Dear colleague,

The first estimate of the probe-placement error that I work out below, $\sqrt3\,s/(2x\ln 2)$ for probes of pitch $x$ and position scatter $s$, is \textbf{wrong}. It treats the three gaps between the four probes as independent, although neighbouring gaps share a probe. I shall take it to its end, show you the contradiction it contains, and replace it by the correct relative error, $\sqrt5\,s/(2x\ln 2)$.

\paragraph{The measurement and its long-pitch limit.}
Take the unpatterned junction stack as two uniform, laterally infinite conducting sheets, with sheet resistances $R_T$ (top) and $R_B$ (bottom), joined by an ohmic tunnel barrier of resistance--area product $R_A$. The magnetic state is held fixed, so that $R_A$ is a constant. Four point probes, numbered 1 to 4 along a straight line, touch the top sheet. A current $I$ enters at probe 1 and leaves at probe 4, the inner probes draw no current, and you record $R=(V_2-V_3)/I$.

Probe $k$ lands at $(k-1)x+u_k$. The displacements $u_k$ lie along the line and are independent, with zero mean and standard deviation $s\ll x$. With angle brackets for the average over landings,
\begin{equation}
\langle u_k\rangle=0,\qquad \langle u_j u_k\rangle=s^2\delta_{jk}.
\label{eq:premise}
\end{equation}
The three gaps are
\begin{equation}
a=x+u_2-u_1,\qquad b=x+u_3-u_2,\qquad c=x+u_4-u_3 .
\label{eq:gaps}
\end{equation}
Placement is the sole source of scatter in this model, and the formulas for standard deviations are taken to first order in $s$.

For a current $I$ injected into the top sheet at the origin, charge conservation in the two sheets gives their potentials $V_T$ and $V_B$ through
\begin{equation}
\frac{\nabla^2V_T}{R_T}=\frac{V_T-V_B}{R_A}-I\,\delta^{(2)}(\mathbf r),\qquad
\frac{\nabla^2V_B}{R_B}=-\frac{V_T-V_B}{R_A}.
\label{eq:sheets}
\end{equation}
Adding the two equations removes the barrier current, so that $V_T/R_T+V_B/R_B=-(I/2\pi)\ln(r/r_0)$, where the arbitrary length $r_0$ fixes the zero of potential. The difference $V_T-V_B$ obeys a screened equation with the length $\lambda=\sqrt{R_A/(R_T+R_B)}$, and its decaying solution is $(IR_T/2\pi)K_0(r/\lambda)$; here $K_n$ is the modified Bessel function of the second kind. Solving these two relations for the top potential yields
\begin{equation}
V_T(r)=\frac{IR_\parallel}{2\pi}\,g(r),\qquad
g(r)=\kappa K_0(r/\lambda)-\ln\frac{r}{r_0},
\label{eq:g}
\end{equation}
with $R_\parallel=R_TR_B/(R_T+R_B)$ and $\kappa=R_T/R_B$. Superposing the source at probe 1 and the sink at probe 4 gives
\begin{equation}
R=\frac{R_\parallel}{2\pi}\,\bigl[g(a)+g(c)-g(a+b)-g(b+c)\bigr].
\label{eq:full}
\end{equation}
As $x/\lambda\to\infty$ at fixed $\kappa$, the Bessel terms decay exponentially, and the stack acts as a single sheet made of both electrodes in parallel:
\begin{equation}
R=\frac{R_\parallel}{2\pi}\,f,\qquad f=\ln\frac{(a+b)(b+c)}{ac}.
\label{eq:f}
\end{equation}
At the nominal positions $f=2\ln2$. You convert each reading with this nominal value and report the sheet resistance $\hat R=\pi R/\ln2=R_\parallel f/(2\ln 2)$. The relative error we want is therefore
\begin{equation}
\varepsilon=\frac{\sqrt{\operatorname{Var}\hat R}}{R_\parallel}
=\frac{\sqrt{\operatorname{Var}f}}{2\ln2}.
\label{eq:eps}
\end{equation}

For numbers I use a model stack with the assumed values $R_T=30\,\Omega$ and $R_B=10\,\Omega$ per square and $R_A=10\,\Omega\,\mu\mathrm{m}^2$, and an assumed scatter $s=50$~nm. They give $R_\parallel=7.50\,\Omega$ per square and $\lambda=0.500\,\mu\mathrm{m}$. At a pitch of $x=5\,\mu\mathrm{m}$ we have $x/\lambda=10$ and $s/x=1.0\,\%$. All numerical results for the stack belong to this model.

\paragraph{The wrong attempt.}
Equation~\eqref{eq:f} is written in the three gaps, so I expand in their deviations $\delta a$, $\delta b$, $\delta c$ from $x$. At the nominal point $\partial f/\partial a=1/(a+b)-1/a=-1/(2x)$, the derivative with respect to $c$ is the same, and $\partial f/\partial b=1/(a+b)+1/(b+c)=1/x$. Hence
\begin{equation}
\delta f=\frac1x\left(-\tfrac12\,\delta a+\delta b-\tfrac12\,\delta c\right).
\label{eq:lin}
\end{equation}
Each gap is the difference of two independent positions, so
\begin{equation}
\operatorname{Var}a=\operatorname{Var}b=\operatorname{Var}c=2s^2 .
\label{eq:gapvar}
\end{equation}
Adding the three contributions in quadrature, I get
\begin{equation}
\operatorname{Var}f=\frac{1}{x^2}\left(\tfrac14+1+\tfrac14\right)2s^2=\frac{3s^2}{x^2}
\qquad\text{(wrong)},
\label{eq:bad}
\end{equation}
and Eq.~\eqref{eq:eps} turns this into
\begin{equation}
\varepsilon_{\mathrm w}=\frac{\sqrt3}{2\ln2}\,\frac sx=1.25\,\frac sx
\qquad\text{(wrong)}.
\label{eq:badeps}
\end{equation}

\paragraph{The symptom.}
Imagine that you could pin the outer probes at their nominal positions and let the inner two scatter as before. A displacement $u_2$ lengthens $a$ and shortens $b$ by the same amount, so Eq.~\eqref{eq:lin} gives $\delta f=-3u_2/(2x)$. A displacement $u_3$ lengthens $b$ and shortens $c$, and gives $\delta f=+3u_3/(2x)$. These two displacements are independent by Eq.~\eqref{eq:premise}, so their variances add:
\begin{equation}
\operatorname{Var}f\,\big|_{\text{outer probes pinned}}
=\left(\tfrac94+\tfrac94\right)\frac{s^2}{x^2}=\frac92\,\frac{s^2}{x^2}.
\label{eq:inner}
\end{equation}
This is larger than the $3s^2/x^2$ that Eq.~\eqref{eq:bad} claims for all four probes together. Releasing the outer probes adds independent terms to $\delta f$, and an independent term cannot lower a variance. The attempt thus says that two additional sources of scatter make your measurement more repeatable, which contradicts its own premises.

You can confirm the failure without any expansion. Let each $u_k$ be $+s$ or $-s$ with equal probability, a distribution that satisfies Eq.~\eqref{eq:premise}. Evaluating the logarithm in Eq.~\eqref{eq:f} for the 16 equally likely arrangements of the model gives a relative standard deviation of $1.61\,\%$, whereas Eq.~\eqref{eq:badeps} predicts $1.25\,\%$.

\paragraph{The faulty line.}
The expansion~\eqref{eq:lin} and the gap variances~\eqref{eq:gapvar} are both correct. The fault enters at Eq.~\eqref{eq:bad}, where adding in quadrature sets the covariances of the gaps to zero. Probe 2 is the right end of $a$ and the left end of $b$, and probe 3 joins $b$ and $c$ in the same way. From Eqs.~\eqref{eq:premise} and~\eqref{eq:gaps},
\begin{equation}
\langle\delta a\,\delta b\rangle=\langle(u_2-u_1)(u_3-u_2)\rangle=-s^2,\qquad
\langle\delta b\,\delta c\rangle=-s^2,\qquad
\langle\delta a\,\delta c\rangle=0 .
\label{eq:cov}
\end{equation}
Neighbouring gaps have the correlation coefficient $-1/2$, while the two outer gaps, which share no probe, are uncorrelated.

The span of the array isolates the same mistake. Three independent gaps would give $a+b+c$ the variance $6s^2$. But $a+b+c=3x+u_4-u_1$ contains neither inner probe, and its variance is $2s^2$. The covariances of Eq.~\eqref{eq:cov}, each counted twice in the variance of the sum, supply the difference of $-4s^2$.

\paragraph{The mended derivation.}
The quantities that may be added in quadrature are the independent ones, the probe displacements. Substituting Eq.~\eqref{eq:gaps} into Eq.~\eqref{eq:lin} and collecting the terms of each probe gives
\begin{equation}
\delta f=\frac{1}{2x}\,\bigl(u_1-3u_2+3u_3-u_4\bigr).
\label{eq:probes}
\end{equation}
This vanishes for a rigid shift, in which all $u_k$ are equal, and for a uniform stretch, in which $u_k$ is proportional to $k-1$. Both properties are required, because $f$ depends on ratios of distances. Equation~\eqref{eq:premise} now gives
\begin{equation}
\operatorname{Var}f=\frac{1+9+9+1}{4}\,\frac{s^2}{x^2}=\frac{5s^2}{x^2},
\label{eq:good}
\end{equation}
and the relative error is
\begin{equation}
\boxed{\;\varepsilon=\frac{\sqrt5}{2\ln2}\,\frac sx=1.61\,\frac sx\;}
\label{eq:result}
\end{equation}
for independent in-line displacements, with the current through the outer probes. The inner pair contributes the $9s^2/(2x^2)$ of Eq.~\eqref{eq:inner}, which is $9/10$ of the variance, and the outer pair adds $s^2/(2x^2)$. The contradiction has gone, and the model value $\varepsilon=1.61\,\%$ agrees with the count over 16 arrangements.

If you prefer to keep the gaps as variables, use their full covariance matrix:
\begin{equation}
\operatorname{Var}f=\frac{s^2}{x^2}
\begin{pmatrix}-\tfrac12&1&-\tfrac12\end{pmatrix}
\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix}
\begin{pmatrix}-\tfrac12\\1\\-\tfrac12\end{pmatrix}
=(3+2)\,\frac{s^2}{x^2}.
\label{eq:matrix}
\end{equation}
The diagonal gives the 3 of the wrong attempt, and the off-diagonal entries give the missing 2. Their contribution is positive because neighbouring gaps have both a negative covariance and sensitivities of opposite sign. When probe 2 moves towards probe 3, the growth of $a$ lowers the reading and the shrinking of $b$ lowers it again.

\paragraph{How far the pitch is from its limit.}
To check that the model pitch is long enough for Eq.~\eqref{eq:result}, I apply the same expansion to the two-sheet formula~\eqref{eq:full}. Since $K_0'=-K_1$, the slopes of $g$ at the two nominal distances are
\begin{equation}
p=-g'(x)=\frac1x+\frac\kappa\lambda K_1\!\left(\frac x\lambda\right),\qquad
q=-g'(2x)=\frac1{2x}+\frac\kappa\lambda K_1\!\left(\frac{2x}\lambda\right).
\label{eq:pq}
\end{equation}
The bracket in Eq.~\eqref{eq:full} has the derivatives $q-p$, $2q$ and $q-p$ with respect to $a$, $b$ and $c$. Its deviation is therefore $(p-q)(u_1-u_4)+(p+q)(u_3-u_2)$, with variance $4(p^2+q^2)s^2$. Dividing the standard deviation by the nominal value of the bracket, $2[g(x)-g(2x)]$, gives the relative error of $R$ at any pitch:
\begin{equation}
\varepsilon_R=\frac{s\,\sqrt{p^2+q^2}}{g(x)-g(2x)}.
\label{eq:general}
\end{equation}
Independent gaps would give the variance $[4(p-q)^2+8q^2]s^2$, which falls short by $8q(p-q)s^2$. Both $1/r$ and $K_1(r/\lambda)$ are positive and decrease with $r$, so $p>q>0$, and the slip underestimates the first-order error at every pitch.

At long pitch $p\to1/x$, $q\to1/(2x)$ and $g(x)-g(2x)\to\ln2$, which returns Eq.~\eqref{eq:result}. At short pitch, $x/\lambda\to0$, the small-argument forms of $K_0$ and $K_1$ multiply each of these three values by $1+\kappa$. The measured sheet resistance becomes $(1+\kappa)R_\parallel=R_T$, that of the top electrode alone, and the common factor cancels in Eq.~\eqref{eq:general}. Equation~\eqref{eq:result} therefore holds in both single-sheet limits.

A hump near $x=2\lambda$ separates these two limits in the figure, where I plot the relative error $\varepsilon_R$ in units of $s/x$ against $x/\lambda$ for the model's $\kappa=3$. The correct curve rises from 1.61 to about 1.9 and falls back to 1.61. The curve for independent gaps lies below it at every pitch and tends to 1.25 at both ends.

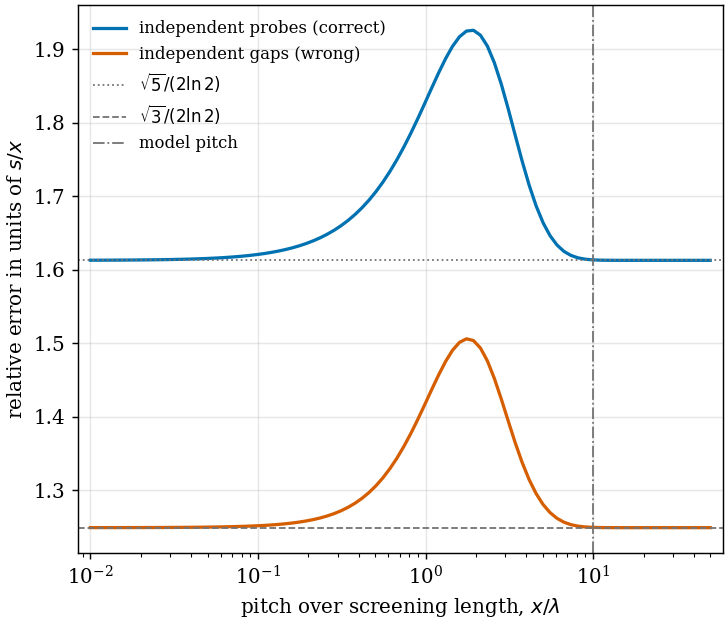

For the model, Eq.~\eqref{eq:general} gives $1.6136\,\%$ against the limiting $1.6130\,\%$. The two differ by less than one part in a thousand, so I use the long-pitch result from here on.

\paragraph{The size of the mistake.}
In this limit the ratio of the two estimates is independent of the pitch, the scatter and the stack:
\begin{equation}
\frac{\varepsilon_{\mathrm w}}{\varepsilon}=\sqrt{\frac35}=0.775.
\label{eq:ratio}
\end{equation}
The wrong error bar is $22.5\,\%$ too short and omits $2/5$ of the variance. On the model's parallel sheet resistance of $7.50\,\Omega$ per square, you would quote a standard deviation of $0.094\,\Omega$ for one landing where the correct one is $0.121\,\Omega$.

Suppose that you map a perfectly uniform stack and subtract the wrong placement variance from the variance of your readings. You are left with an apparent variation of the film of
\begin{equation}
\sqrt{\varepsilon^2-\varepsilon_{\mathrm w}^2}=\frac{\sqrt2}{2\ln2}\,\frac sx=1.02\,\%,
\label{eq:false}
\end{equation}
all of which comes from the probes.

Suppose next that the displacements are Gaussian, so that the linearised reading is Gaussian too, and that you accept readings within $\pm3\varepsilon_{\mathrm w}$ of $R_\parallel$ in relative terms. These limits lie at $2.32$ true standard deviations. The fraction of readings rejected on a uniform stack is then
\begin{equation}
P=\operatorname{erfc}\!\left(\frac{3}{\sqrt2}\sqrt{\frac35}\right)=2.01\,\%,
\label{eq:tail}
\end{equation}
which is $7.5$ times the intended $\operatorname{erfc}(3/\sqrt2)=0.27\,\%$.

Finally, suppose that you average $N$ independent landings to reach a relative standard error of $0.25\,\%$. The standard error is $\varepsilon/\sqrt N$, so the wrong estimate asks for $25$ landings, which in fact leave $0.32\,\%$. The correct number is $42$.

Averaging leaves any shift of the mean in place. The part of that shift caused by placement follows, in the long-pitch limit, from the second order of the expansion. Each of the four distances in Eq.~\eqref{eq:f} joins two probes and has variance $2s^2$, so a distance of nominal length $L$ has the mean logarithm $\ln L-s^2/L^2$. With two distances $2x$ in the numerator and two distances $x$ in the denominator,
\begin{equation}
\frac{\langle\hat R\rangle-R_\parallel}{R_\parallel}
=\frac{1}{2\ln2}\left(\frac{2s^2}{x^2}-\frac{s^2}{2x^2}\right)
=\frac{3}{4\ln2}\,\frac{s^2}{x^2}=0.011\,\% .
\label{eq:bias}
\end{equation}
This is less than a tenth of your target, and the $42$ landings that follow from Eq.~\eqref{eq:result} determine the parallel sheet resistance of the model stack with a standard error of $0.249\,\%$.

With best regards